# A guaranteed error bound for the 1D Poisson equation on a device mesh

A finite-element Poisson solution carries a discretisation error in its electric field. For fixed charge in one dimension, this error has an upper bound that contains no unknown constant and can be evaluated from the mesh, the permittivity and the charge.

## Premises and conventions

The electrostatic potential $\varphi$ on $0<x<L$ satisfies

$$-(\varepsilon\varphi')'=\rho ,$$

with prescribed values of $\varphi$ at $x=0$ and $x=L$. The electric field is $-\varphi'$. The premises are:

1. The nodes $0=x_0<x_1<\dots<x_n=L$ define cells of width $h_k=x_k-x_{k-1}$. In cell $k$ the permittivity is a constant $\varepsilon_k>0$, so every material interface lies on a node.
2. The charge density $\rho$ is square integrable and does not depend on $\varphi$.
3. The approximation $\varphi_h$ is continuous, linear in each cell, and takes the prescribed boundary values.
4. The load integrals $\int\rho v\,dx$ and the resulting linear system are evaluated without error.

In weak form, the potential satisfies

$$\int_0^L\varepsilon\varphi'v'\,dx=\int_0^L\rho v\,dx \qquad (1)$$

for every $v$ that vanishes at both ends and has a square-integrable derivative. The finite-element solution satisfies the same equation for every such $v$ that is also continuous and linear in each cell. With $e=\varphi-\varphi_h$, the claim is

$$\boxed{\int_0^L\varepsilon (e')^2dx\;\le\;\sum_{k=1}^n\eta_k^2,\qquad \eta_k^2=\frac{h_k^2}{\pi^2\varepsilon_k}\int_{x_{k-1}}^{x_k}\rho^2dx} \qquad (2)$$

## Step 1: the error vanishes at every node

Subtracting the finite-element equation from (1) gives

$$\int_0^L\varepsilon e'v_h'\,dx=0$$

for every piecewise linear $v_h$ that vanishes at both ends. Exact load integration enters here, because it makes the two right-hand sides cancel.

Take $v_h$ to be the hat function that equals 1 at the interior node $x_k$ and 0 at all other nodes. Its slope is $1/h_k$ in cell $k$ and $-1/h_{k+1}$ in cell $k+1$. Since the permittivity is constant in each cell, the integral gives

$$\varepsilon_k\frac{e(x_k)-e(x_{k-1})}{h_k}=\varepsilon_{k+1}\frac{e(x_{k+1})-e(x_k)}{h_{k+1}} .$$

The quotient therefore has one common value $c$ in all cells, and

$$e(x_k)-e(x_{k-1})=c\,\frac{h_k}{\varepsilon_k}.$$

Summing over all cells gives $e(L)-e(0)=c\sum_k h_k/\varepsilon_k$. The left side is zero because $\varphi_h$ takes the prescribed boundary values. The sum on the right is positive, so $c=0$. Starting from $e(x_0)=0$, it follows that $e(x_k)=0$ at every node.

## Step 2: the error splits into separate cell problems

Because $e$ vanishes at the nodes, the function that equals $e$ in cell $k$ and zero elsewhere may be used as $v$ in (1):

$$\int_{x_{k-1}}^{x_k}\varepsilon_k\varphi'e'\,dx=\int_{x_{k-1}}^{x_k}\rho e\,dx .$$

In the same cell $\varphi_h'$ is constant, so

$$\int_{x_{k-1}}^{x_k}\varepsilon_k\varphi_h'e'\,dx=\varepsilon_k\varphi_h'\,[e(x_k)-e(x_{k-1})]=0 .$$

Subtracting the second equation from the first gives

$$\varepsilon_k\int_{x_{k-1}}^{x_k}(e')^2dx=\int_{x_{k-1}}^{x_k}\rho e\,dx. \qquad (3)$$

## Step 3: an inequality for functions with zero end values

Let $u$ vanish at $s=0$ and $s=h$, and let $u'$ be square integrable. Then

$$\int_0^h u^2ds\le\frac{h^2}{\pi^2}\int_0^h(u')^2ds. \qquad (4)$$

To prove this, set $\kappa=\pi/h$ and $p(s)=\kappa\cot\kappa s$. Then $p'=-\kappa^2/\sin^2\kappa s$ and $p^2+p'=-\kappa^2$. Expanding a square and using $2puu'=(pu^2)'-p'u^2$ gives

$$(u'-pu)^2=(u')^2-\kappa^2u^2-(pu^2)'. \qquad (5)$$

Integrate (5) from $\delta$ to $h-\delta$ and let $\delta\to0$. The boundary terms vanish for the following reason. For $0<s<h/2$, the Cauchy–Schwarz inequality gives

$$u(s)^2=\left(\int_0^su'\,dr\right)^2\le s\int_0^s(u')^2dr .$$

Since $\tan z\ge z$ for $0\le z<\pi/2$, also $0\le p(s)\le1/s$. Hence $0\le pu^2\le\int_0^s(u')^2dr$, which tends to zero with $s$. The reflection $s\to h-s$ gives the same result at the other end. What remains is

$$\int_0^h(u')^2ds-\kappa^2\int_0^hu^2ds=\int_0^h(u'-pu)^2ds\ge0,$$

which is (4).

## Step 4: the bound

Write $D_k=\int(e')^2dx$ and $Q_k=\int\rho^2dx$ for the integrals over cell $k$. Apply the Cauchy–Schwarz inequality to the right side of (3), and then apply (4) to $e$:

$$\varepsilon_kD_k\le\sqrt{Q_k}\left(\int_{x_{k-1}}^{x_k}e^2dx\right)^{1/2}\le\frac{h_k}{\pi}\sqrt{Q_kD_k}.$$

If $D_k>0$, division by $\sqrt{D_k}$ gives $\varepsilon_k\sqrt{D_k}\le h_k\sqrt{Q_k}/\pi$. If $D_k=0$, this holds trivially. Squaring and dividing by $\varepsilon_k$ gives

$$\varepsilon_kD_k\le\frac{h_k^2}{\pi^2\varepsilon_k}Q_k=\eta_k^2 .$$

Summation over the cells proves (2).

The bound is a residual estimate. The residual in a cell is $\rho+(\varepsilon_k\varphi_h')'$, and this equals $\rho$ because $\varepsilon_k\varphi_h'$ is constant there. The numerical solution thus drops out of the estimate.

## Step 5: the constant cannot be lowered

Let $s$ be the distance from the left end of a cell of width $h$ and permittivity $\varepsilon$, and let $\rho=\rho_a\sin(\pi s/h)$. The cell problem $-\varepsilon e''=\rho$ with zero end values has the solution

$$e=\frac{\rho_ah^2}{\pi^2\varepsilon}\sin\frac{\pi s}{h},\qquad \varepsilon\int_0^h(e')^2ds=\frac{\rho_a^2h^3}{2\pi^2\varepsilon}.$$

Since $\int_0^h\rho^2ds=\rho_a^2h/2$, the value of $\eta^2$ is the same. A factor smaller than $1/\pi^2$ would violate the inequality for this charge.

For a linear charge $\rho=m+gt$, with $t$ measured from the cell centre, the cell error is

$$e=\frac{1}{\varepsilon}\left(\frac{h^2}{4}-t^2\right)\left(\frac m2+\frac{gt}{6}\right).$$

It vanishes at $t=\pm h/2$ and satisfies $-\varepsilon e''=m+gt$. Integration gives

$$\varepsilon\int_{-h/2}^{h/2}(e')^2dt=\frac1\varepsilon\left(\frac{m^2h^3}{12}+\frac{g^2h^5}{720}\right),\qquad \int_{-h/2}^{h/2}\rho^2dt=m^2h+\frac{g^2h^3}{12}. \qquad (6)$$

The first expression is the true error of the cell, and the second supplies its bound.

## Numerical illustration: a fully depleted drift layer

Consider a model n-type SiC drift layer with an assumed relative permittivity of 10. The numbers below are results of this model. The layer is 10 µm thick, and its donor density is $N(x)=N_0(1+x/L)$ with $N_0=$ 6 × 10¹⁵ cm⁻³. All donors are ionised and mobile charge is absent, so $\rho=qN(x)$, where $q$ is the elementary charge. The potential is 0 at $x=0$ and $V=$ 1200 V at $x=L$.

With $\rho_0=qN_0$, integrating the Poisson equation twice gives

$$\varphi'(x)=\frac VL+\frac{\rho_0L}{\varepsilon}\left(\frac23-\frac xL-\frac{x^2}{2L^2}\right).$$

This slope falls from 192 V/µm at $x=0$ to 29.5 V/µm at $x=L$. It stays positive, so the layer contains no field-free region, consistent with full depletion.

The mesh has three cells. In each of them the charge is linear with gradient $g=\rho_0/L$, and $m_k$ is its value at the cell centre. Equations (2) and (6) give:

| Cell | $h_k$ (µm) | $m_k$ (C/m³) | Bound $\eta_k^2$ (J/m²) | True error (J/m²) |
|---|---:|---:|---:|---:|
| 1 | 2 | 1060 | 0.0103 | 0.00842 |
| 2 | 3 | 1300 | 0.0523 | 0.0428 |
| 3 | 5 | 1680 | 0.408 | 0.333 |
| Sum | 10 | – | 0.470 | 0.385 |

The third cell contributes more to the bound than the other two together, so it is the first candidate for refinement.

The exact slope $\varphi'$ falls continuously through the layer, whereas the finite-element slope $\varphi_h'$ is constant in each of the three cells. Both are plotted for $V=$ 1200 V, $N_0=$ 6 × 10¹⁵ cm⁻³ and a relative permittivity of 10. The gap between them is the field error in magnitude, and it is largest at the right end of the third cell.

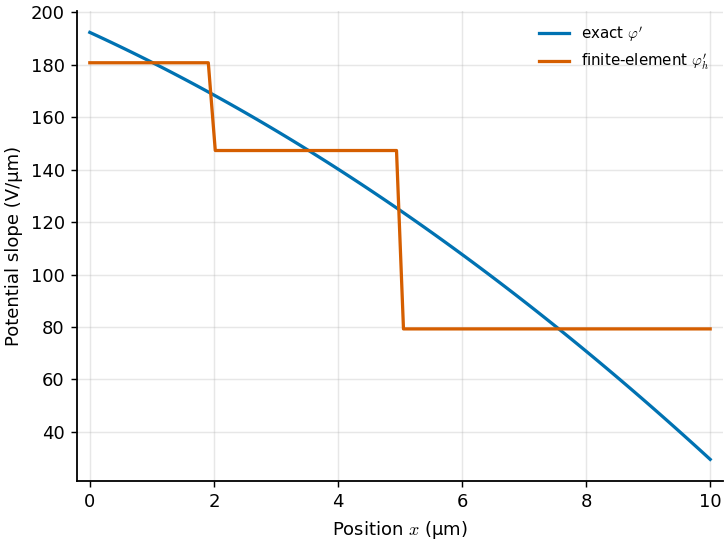

Since $\varepsilon$ is constant in this layer, the root-mean-square field error obeys

$$\left(\frac1L\int_0^L(e')^2dx\right)^{1/2}\le\left(\frac{1}{\varepsilon L}\sum_k\eta_k^2\right)^{1/2}.$$

The right side is 23.0 V/µm, and the true value is 20.8 V/µm. The bound exceeds the error by a factor of 1.11.

Splitting every cell into $M$ equal parts replaces $h_k$ by $h_k/M$, while the charge integrals over the parts add up to $Q_k$. The bound on the root-mean-square field error is therefore divided by $M$. For a tolerance of 2 V/µm, the smallest integer $M$ for which the bound meets the tolerance is 12. The resulting mesh of 36 cells guarantees a root-mean-square field error of at most 1.92 V/µm.